# Appendix A. The Weibull knee in an oxide with one-site and two-site breakdown paths

## A.1 Conventions and general statement

Let $F(t)$ be the probability that a gate oxide has broken down after a time $t$ under constant stress. The survival probability is $S=1-F$, the cumulative hazard is $H=-\ln S$, and the weibit is $W=\ln H$. The Weibull plot shows $W$ against the natural logarithm of time. A population of breakdown paths has Weibull slope $\beta$ and scale $\eta$ if $H=(t/\eta)^\beta$.

Index 1 denotes paths through the grains and index 2 paths along the grain boundaries. We assume that the two populations are independent, that each has a Weibull distribution, and that the oxide fails when the first path of either kind conducts. We take $\Delta=\beta_1-\beta_2>0$; for the opposite order the indexes are exchanged.

The oxide survives if both populations survive. Hence $S=S_1S_2$, the cumulative hazards add, and

$$W=\ln\left[\left(\frac{t}{\eta_1}\right)^{\beta_1}+\left(\frac{t}{\eta_2}\right)^{\beta_2}\right].\tag{A1}$$

The knee is defined as the time $t_*$ at which the two terms have a common value $H_*$. Equating them gives

$$t_*=\left(\frac{\eta_1^{\beta_1}}{\eta_2^{\beta_2}}\right)^{1/\Delta},\qquad H_*=\left(\frac{\eta_1}{\eta_2}\right)^{\beta_1\beta_2/\Delta}.\tag{A2}$$

Since $H_1/H_2=(t/t_*)^\Delta$, the population with the smaller slope contributes the larger term before the knee, whatever the two scales are. With $u=\ln(t/t_*)$, Eq. (A1) becomes $W=\ln H_*+\beta_2u+\ln(1+e^{\Delta u})$, so that

$$\frac{dW}{du}=\beta_2+\frac{\Delta}{1+e^{-\Delta u}},\qquad \frac{d^2W}{du^2}=\frac{\Delta^2}{4\cosh^2(\Delta u/2)}.\tag{A3}$$

The plot bends upward, and its slope rises from $\beta_2$ toward $\beta_1$. The slope changes fastest at the knee, where it equals $(\beta_1+\beta_2)/2$. There the curve lies $\ln 2$ above the crossing of the straight lines $W_1=\ln H_1$ and $W_2=\ln H_2$.

## A.2 The smallest column model

Consider a model polycrystalline high-k gate oxide of area $A$, crossed by columns of identical sites. A column conducts when all its sites are defective, and the first conducting column breaks the oxide down. The model rests on three further assumptions.

1. A grain column has two sites and a boundary column has one. These are the smallest two distinct column lengths.
2. Each site becomes permanently defective at a time distributed uniformly between 0 and an assumed time $\tau$, independently of all other sites. Its probability of being defective is therefore $p=t/\tau$ for $0\le t\le\tau$.
3. The numbers of grain and boundary columns are Poisson variables, independent of each other and of the defect times. Their means are $N_1=\rho_1A$ and $N_2=\rho_2A$, with assumed areal densities $\rho_2<\rho_1$.

A grain column has four states. It is intact with probability $(1-p)^2$, has one or the other site defective with probability $p(1-p)$ each, and conducts with probability $p^2$. The three insulating states add up to $1-p^2$. A boundary column insulates with probability $1-p$.

For columns of $n$ sites, $k$ columns all insulate with probability $(1-p^n)^k$. Averaging over a Poisson number of mean $N$ gives

$$\sum_{k=0}^{\infty}e^{-N}\frac{N^k}{k!}\,(1-p^n)^k=e^{-Np^n}.\tag{A4}$$

This sum involves no expansion in $p$ and no limit of large $N$. Each population is thus a Weibull population throughout $0<t\le\tau$, with

$$\beta_1=2,\quad \eta_1=\frac{\tau}{\sqrt{N_1}},\qquad \beta_2=1,\quad \eta_2=\frac{\tau}{N_2}.\tag{A5}$$

## A.3 Solution in closed form

Multiplying the two survival probabilities gives

$$H=N_2\,p+N_1\,p^2.\tag{A6}$$

The two terms are equal at $p=N_2/N_1$, so

$$t_*=\tau\,\frac{\rho_2}{\rho_1},\qquad H_*=\frac{N_2^2}{N_1}=\frac{\rho_2^2}{\rho_1}\,A.\tag{A7}$$

The premise $\rho_2<\rho_1$ places the knee inside the interval $0<t<\tau$. In terms of $x=t/t_*=e^u$,

$$W=\ln H_*+\ln x+\ln(1+x),\qquad \frac{dW}{du}=\frac{1+2x}{1+x},\qquad \frac{d^2W}{du^2}=\frac{x}{(1+x)^2}.\tag{A8}$$

The boundary columns are fewer on average, but their term in Eq. (A6) is of first order in $p$, whereas the grain term is of second order. They therefore supply the larger term for $x<1$.

The time $t_F$ at which a fraction $F$ has failed follows from the quadratic equation $H_*x(1+x)=H_F$, where $H_F=-\ln(1-F)$. Its positive root gives

$$t_F=\frac{t_*}{2}\left(\sqrt{1+\frac{4H_F}{H_*}}-1\right),\qquad H_F\le N_1+N_2.\tag{A9}$$

The condition on $H_F$ expresses $t_F\le\tau$.

A projection along the grain line alone gives instead $t_F^{(1)}=\eta_1\sqrt{H_F}$. Equation (A6) can be written as $H_F=(t_F/\eta_1)^2(1+t_*/t_F)$, and so

$$\frac{t_F^{(1)}}{t_F}=\sqrt{1+\frac{t_*}{t_F}}.\tag{A10}$$

This projection overestimates the lifetime, by a factor that grows without bound as $F\to0$.

## A.4 Numbers

We assume $\tau$ = 10⁵ s, $\rho_1$ = 10¹⁴ cm⁻² and $\rho_2$ = 2 × 10¹⁰ cm⁻². All values below belong to this model oxide.

For an area of 10⁻⁸ cm², the mean column numbers are $N_1$ = 1.00 × 10⁶ and $N_2$ = 200. Equation (A5) gives $\eta_1$ = 100 s and $\eta_2$ = 500 s. The knee lies at $t_*$ = 20 s, with $H_*$ = 0.0400. The failed fraction at the knee is $1-e^{-2H_*}$ = 0.0769.

Adding the two cumulative hazards in Eq. (A6) gives the Weibull plot shown here for $A$ = 10⁻⁸ cm², together with the straight lines of the boundary and grain columns alone. The weibit follows the boundary line of slope 1 at early times and approaches the grain line of slope 2 at late times. The lines cross at the knee, $t_*$ = 20 s, where the full curve lies $\ln 2$ above them.

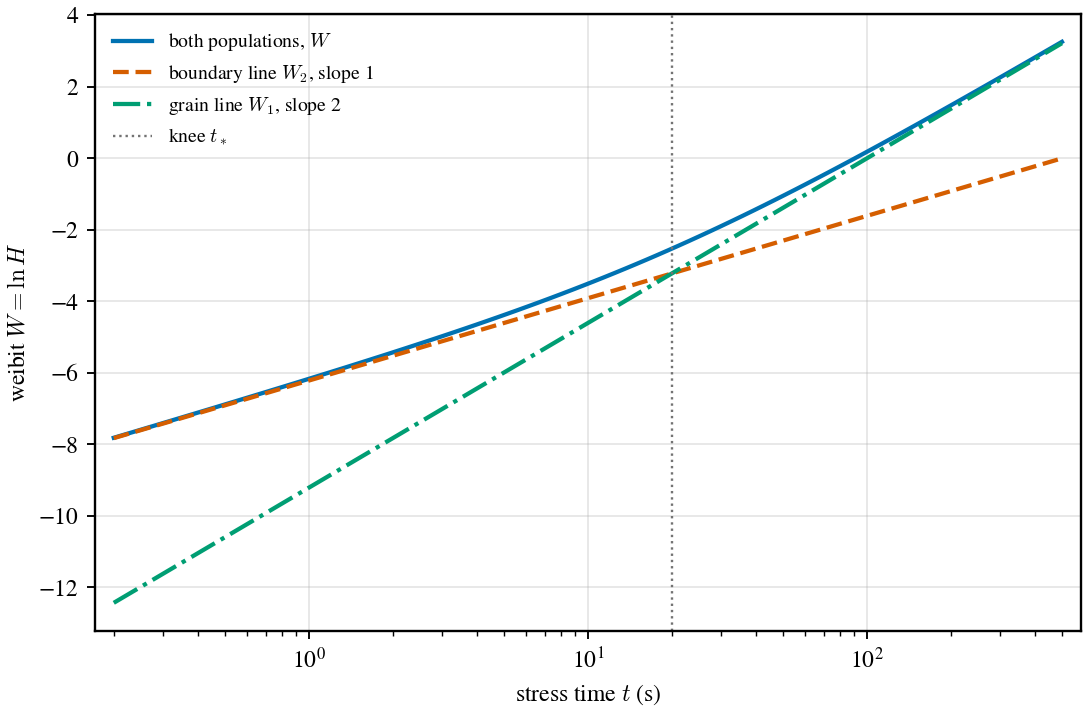

The table compares the weibit with the boundary line $W_2=\ln(H_*x)$ and the grain line $W_1=\ln(H_*x^2)$.

| $x$ | $t$ (s) | $W_2$ | $W_1$ | $W$ | $dW/du$ |
|---|---|---|---|---|---|
| 0.01 | 0.200 | -7.82 | -12.43 | -7.81 | 1.01 |
| 0.1 | 2 | -5.52 | -7.82 | -5.43 | 1.09 |
| 1 | 20 | -3.22 | -3.22 | -2.53 | 1.50 |
| 10 | 200 | -0.92 | 1.39 | 1.48 | 1.91 |

For a target fraction $F$ = 0.0001, Eq. (A9) gives $t_F$ = 0.0499 s, which lies before the knee. The grain line gives 1.00 s, too long by a factor of 20.0.

By Eq. (A7), $t_*$ is independent of the area and $H_*$ is proportional to it. Changing the area from $A$ to $A'$ therefore shifts the whole plot vertically by $\ln(A'/A)$. The knee stays at the same time but moves to another failed fraction.

| $A$ (cm²) | $F$ at the knee | Median life (s) | $dW/du$ at the median |
|---|---|---|---|
| 10⁻¹⁰ | 8.00 × 10⁻⁴ | 823 | 1.98 |
| 10⁻⁸ | 0.0769 | 73.9 | 1.79 |
| 10⁻⁶ | 0.9997 | 3.01 | 1.13 |

The median coincides with the knee when $2H_*=\ln2$, that is, at $A=\rho_1\ln2/(2\rho_2^2)$ = 8.66 × 10⁻⁸ cm². The two smaller areas have their medians on the grain side of the knee, and the largest has its median on the boundary side.

## A.5 Comparison with the general statement

Inserting Eq. (A5) into Eq. (A2) gives $t_*=\eta_1^2/\eta_2=\tau N_2/N_1$ and $H_*=(\eta_1/\eta_2)^2=N_2^2/N_1$. These are the values found from the columns in Eq. (A7). Setting $\beta_2=\Delta=1$ and $e^u=x$ in Eq. (A3) likewise reproduces Eq. (A8), with slope $3/2$ and second derivative $1/4$ at the knee.

The knee marks equal cumulative hazards, which differs from equal failure rates. The hazard rates $dH_i/dt=\beta_iH_i/t$ are equal when $H_1/H_2=\beta_2/\beta_1$, at the earlier time

$$t_{\mathrm r}=t_*\left(\frac{\beta_2}{\beta_1}\right)^{1/\Delta}.\tag{A11}$$

In the model $t_{\mathrm r}=t_*/2$ = 10 s. A breakdown occurring at the knee itself comes from a grain column with probability $2/3$.

Equation (A4) also holds for column lengths $n_1>n_2$ and for a defect probability $p=(t/\tau)^m$ with $m>0$. For $0<t\le\tau$ it then gives $\beta_i=mn_i$ and $\eta_i=\tau N_i^{-1/\beta_i}$, and Eq. (A2) becomes

$$t_*=\tau\left(\frac{\rho_2}{\rho_1}\right)^{1/[m(n_1-n_2)]}.\tag{A12}$$

For any such pair of lengths, the knee time is independent of the area, and the shorter columns supply the larger part of the cumulative hazard before it.